Dear Marta,

Suppose that your Cu/Al₂O₃ cell, set to 25 kΩ at low compliance, conducts through equal ohmic defects in parallel, and that its conductance varies from cycle to cycle only because their number follows a Poisson distribution. The mean and the spread of the conductance then give the mean number of defects and the conductance of each. The readings below are made up for this exercise and rounded as data are. Each setting has 500 independent set cycles, and each cycle gives one low-voltage conductance $G=I/V$. Here $m$ is the sample mean of $G$, and $S$ is its sample standard deviation with divisor $n-1$.

| Setting | Nominal resistance (kΩ) | $m$ (µS) | $S$ (µS) |
|---|---|---|---|
| A | 25 | 40.1 | 6.6 |
| B, higher compliance | 10 | 99.6 | 10.6 |

The last printed digit is 0.1 µS. The same meter reads both settings, and its gain has a relative standard uncertainty of 1 percent. We want the conductance $g_1$ of one defect and the mean number $\bar N$ of defects in setting A.

## The model

I use these premises:

- The filament conducts through $N$ equal, ohmic defects in parallel, so $G=Ng_1$, with no series resistance.
- $N$ is drawn afresh in each cycle from a Poisson distribution with mean $\bar N\gg1$.
- $g_1$ is the same at both compliances, while $\bar N$ may change.
- Read noise adds nothing to $S$.

Every cumulant of a Poisson number equals its mean. With $\Delta=N-\bar N$, the central moments are therefore

$$\langle\Delta^2\rangle=\bar N,\qquad \langle\Delta^3\rangle=\bar N,\qquad \langle\Delta^4\rangle=3\bar N^2+\bar N .$$

To get the spread in resistance, put $\delta=\Delta/\bar N$ and $R_0=1/\langle G\rangle=1/(g_1\bar N)$. Then $R=R_0/(1+\delta)\approx R_0(1-\delta)$, and since $\langle\delta^2\rangle=1/\bar N$,

$$\frac{\sigma_R}{R_0}\simeq\frac{1}{\sqrt{\bar N}}=\sqrt{g_1R_0}.$$

This is the counting-statistics law to leading order in $1/\bar N$. At fixed $g_1$, a higher resistance means fewer defects, and so a larger relative spread.

## Why I ask for conductances

The next order shows what happens if you average resistances instead. Cycles with $N=0$ have no filament and are left out. Their probability $e^{-\bar N}$ is smaller than any power of $1/\bar N$ as $\bar N\to\infty$. The same holds for the weight of $|\delta|>1/2$, by the Chernoff bound, and $R\le 1/g_1=\bar NR_0$ keeps the contribution of those cycles exponentially small. The expansion

$$\frac{R}{R_0}=1-\delta+\delta^2-\delta^3+\dots$$

may then be averaged term by term as an asymptotic series. Its mean is $1+1/\bar N$ to first order. Its variance to second order is

$$\langle\delta^2\rangle-2\langle\delta^3\rangle+\left(\langle\delta^4\rangle-\langle\delta^2\rangle^2\right)+2\langle\delta^4\rangle
=\frac1{\bar N}+\frac{-2+2+6}{\bar N^2}.$$

Dividing by the squared mean gives

$$\left(\frac{\sigma_R}{\langle R\rangle}\right)^2=\frac1{\bar N}+\frac4{\bar N^2}+O(\bar N^{-3}),
\qquad
\frac{\sigma_R^2}{\langle R\rangle^3}=g_1\left(1+\frac3{\bar N}+O(\bar N^{-2})\right).$$

Inverting the leading law with resistance averages therefore overestimates $g_1$ by a fraction $3/\bar N$ to this order. Conductances avoid this shift, because $\langle G\rangle=g_1\bar N$ and $\sigma_G^2=g_1^2\bar N$ hold at any $\bar N$.

## The inversion

Dividing the variance by the mean removes $\bar N$, and dividing the squared mean by the variance removes $g_1$:

$$\hat g=\frac{S^2}{m},\qquad \hat N=\frac{m^2}{S^2}.$$

Setting A gives $\hat g_A=$ 1.09 µS and $\hat N_A=$ 36.9 defects. Setting B gives $\hat g_B=$ 1.13 µS and $\hat N_B=$ 88.3 defects.

## How the errors carry through

**Sampling.** To leading order in $1/n$, the deviations of the sample mean and variance are averages over cycles:

$$\delta\ln m=\frac1n\sum_i\frac{\Delta_i}{\bar N},\qquad
\delta\ln S^2=\frac1n\sum_i\left(\frac{\Delta_i^2}{\bar N}-1\right).$$

Subtracting the first from the second gives

$$\delta\ln\hat g=\frac1n\sum_i\frac{\Delta_i^2-\Delta_i-\bar N}{\bar N}.$$

The variance of one numerator is

$$\langle\Delta^4\rangle-2\langle\Delta^3\rangle+\langle\Delta^2\rangle-\bar N^2=2\bar N^2,$$

so $\operatorname{Var}(\ln\hat g)=2/n$, whatever the value of $\bar N$. The covariance of $\ln\hat g$ with $\ln m$ is proportional to $\langle\Delta^3\rangle-\langle\Delta^2\rangle=0$. Since $\hat N=m/\hat g$ and $\operatorname{Var}(\ln m)=1/(n\bar N)$, the two variances add:

$$\operatorname{Var}(\ln\hat N)=\frac1n\left(2+\frac1{\bar N}\right),\qquad
\operatorname{Cov}(\ln\hat g,\ln\hat N)=-\frac2n .$$

An upward error in $\hat g$ thus tends to come with a downward error in $\hat N$. Their product $m$ is known far better than either when $\bar N\gg1$.

**Gain.** A gain error multiplies $m$ and $S$ by the same factor. It multiplies $\hat g$ by that factor and leaves $\hat N$ unchanged.

**Rounding.** I treat the rounding errors as independent and uniform over one step $q$ of the last digit, with variance $q^2/12$. From $\ln\hat g=2\ln S-\ln m$ and $\ln\hat N=2\ln m-2\ln S$, they add

$$\frac{q^2}{12}\left(\frac4{S^2}+\frac1{m^2}\right)\ \text{to }\operatorname{Var}(\ln\hat g),\qquad
\frac{q^2}{12}\left(\frac4{S^2}+\frac4{m^2}\right)\ \text{to }\operatorname{Var}(\ln\hat N).$$

With these contributions added in quadrature, setting A alone gives $g_1=$ 1.09 ± 0.070 µS and $\bar N_A=$ 36.9 ± 2.4. All uncertainties in this letter are one standard deviation.

The shift $3/\bar N$ from averaging resistances would be 8.3 percent, using the pooled $\bar N_A$ found below. The sampling error of $\hat g_A$ is 6.3 percent. In setting A, this shift is larger than the sampling error from 500 cycles.

## Does the second setting agree?

The law requires $\hat g_A$ and $\hat g_B$ to agree within error. The gain cancels in their ratio. The data give $\ln(\hat g_B/\hat g_A)=$ 0.038, with a standard error of 0.090 from sampling and rounding. The difference from zero is less than one standard error.

A rival rule would keep $\sigma_G/\langle G\rangle$ the same at both compliances. Then $\hat g=m(S/m)^2$ would grow in proportion to $m$, and the logarithm would be $\ln(m_B/m_A)=$ 0.91. That lies 9.7 standard errors from the data, measured with the Poisson model's error. These readings favour the counting law over constant relative spread.

The mean conductance $\langle G\rangle$ runs along the horizontal axis of the figure, and the curves give $\sigma_G$ under the two rules, one with $g_1$ fixed at 1.09 µS and the other with $\sigma_G/\langle G\rangle$ fixed at 0.165, so that both pass through reading A. At the mean of setting B the counting law gives 10.4 µS, close to the reading of 10.6 µS, while constant relative spread gives 16.4 µS.

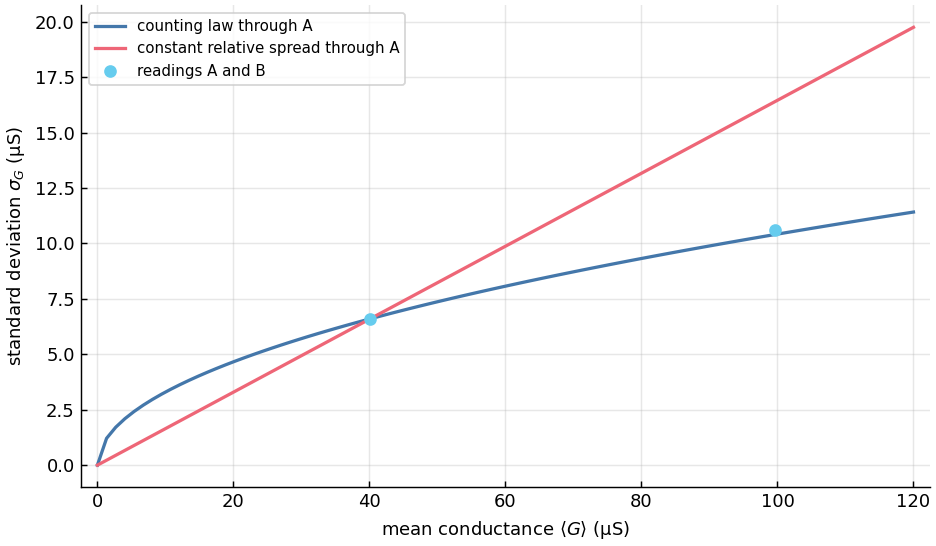

Both settings have the same sampling variance $2/n$, so I pool them with equal weights in the logarithm:

$$\hat g=\sqrt{\hat g_A\hat g_B},\qquad \bar N_A=\frac{m_A}{\hat g}.$$

The sampling variance of $\ln\hat g$ falls to $1/n$. That of $\ln\bar N_A$ becomes $(1+1/\bar N_A)/n$, because $m_A$ is uncorrelated with both estimates of $g_1$. The rounding errors follow from

$$\ln\bar N_A=\tfrac32\ln m_A-\ln S_A+\tfrac12\ln m_B-\ln S_B,$$

and from the corresponding sum for $\ln\hat g$. The gain error is common to both settings, so pooling doesn't reduce its effect on $\hat g$. The result is

- $g_1=$ **1.11 ± 0.051 µS**
- $\bar N_A=$ **36.2 ± 1.7**

Put back into the leading law at $R_0=1/m_A=$ 24.9 kΩ, these values give $\sigma_R/R_0=$ 0.166 ± 0.0038. The relative error is half that of $\bar N_A$, because the spread varies as $\bar N_A^{-1/2}$.

If you compute the standard deviation and mean of the resistances themselves, compare their ratio with the Poisson sum over $N\ge1$. With $p_k=e^{-\bar N_A}\bar N_A^k/k!$,

$$\langle R^j\rangle=\frac{1}{g_1^j(1-p_0)}\sum_{k\ge1}\frac{p_k}{k^j},\qquad
\frac{\sigma_R}{\langle R\rangle}=\sqrt{\frac{\langle R^2\rangle}{\langle R\rangle^2}-1}.$$

The sum gives 0.177, and the two-term expansion gives 0.175.

The value of $g_1$ also has a microscopic reading. Suppose each defect is one spin-degenerate channel, at small bias and with a transmission $T$ that is constant over the thermal window. Landauer's formula $g_1=(2e^2/h)T$ then gives $T=$ 0.0143.

## What the mean and variance can't tell you

The scale of $g_1$ rests on the Poisson premise. If the variance of $N$ were $\phi\bar N$, with the same $\phi$ at both settings, $S^2/m$ would estimate $\phi g_1$. The two settings would still agree, and $\phi$ would stay hidden.

Suppose, for example, that the filament region has $L$ independent sites, each conducting with probability $p$. The count is then binomial, with

$$\bar N=Lp,\qquad \langle\Delta^2\rangle=Lp(1-p),\qquad \langle\Delta^3\rangle=Lp(1-p)(1-2p).$$

Now $\phi=1-p$, and the true $g_1$ is larger than $\sigma_G^2/\langle G\rangle$ by the factor $1/(1-p)$. The third central moment $\mu_3$ of the conductance removes the ambiguity. Since $\mu_3/\sigma_G^2=g_1(1-2p)$,

$$g_1=\frac{2\sigma_G^2}{\langle G\rangle}-\frac{\mu_3}{\sigma_G^2}.$$

The Poisson case is the limit $p\to0$ at fixed $Lp$, and it obeys the same formula.

This test needs more cycles. The sample third moment deviates from $\mu_3$ by the average of $x^3-\mu_3-3\sigma_G^2x$, where $x=G-\langle G\rangle$. For $\bar N\gg1$ the Poisson count approaches a Gaussian, for which the variance of this average is $(15-18+9)\sigma_G^6/n=6\sigma_G^6/n$. Divided by $\sigma_G^2=g_1^2\bar N$, the third-moment term has a standard error of $g_1\sqrt{6\bar N/n}$. The other term contributes $g_1\sqrt{8/n}$, which is of lower order in $\bar N$. A relative error $u$ in $g_1$ therefore requires

$$n\simeq\frac{6\bar N}{u^2}.$$

For $u=$ 10 percent in setting A, that comes to about 2.2 × 10⁴ cycles. Please save the conductance of every cycle, since $m$ and $S$ alone don't contain $\mu_3$.

Jonas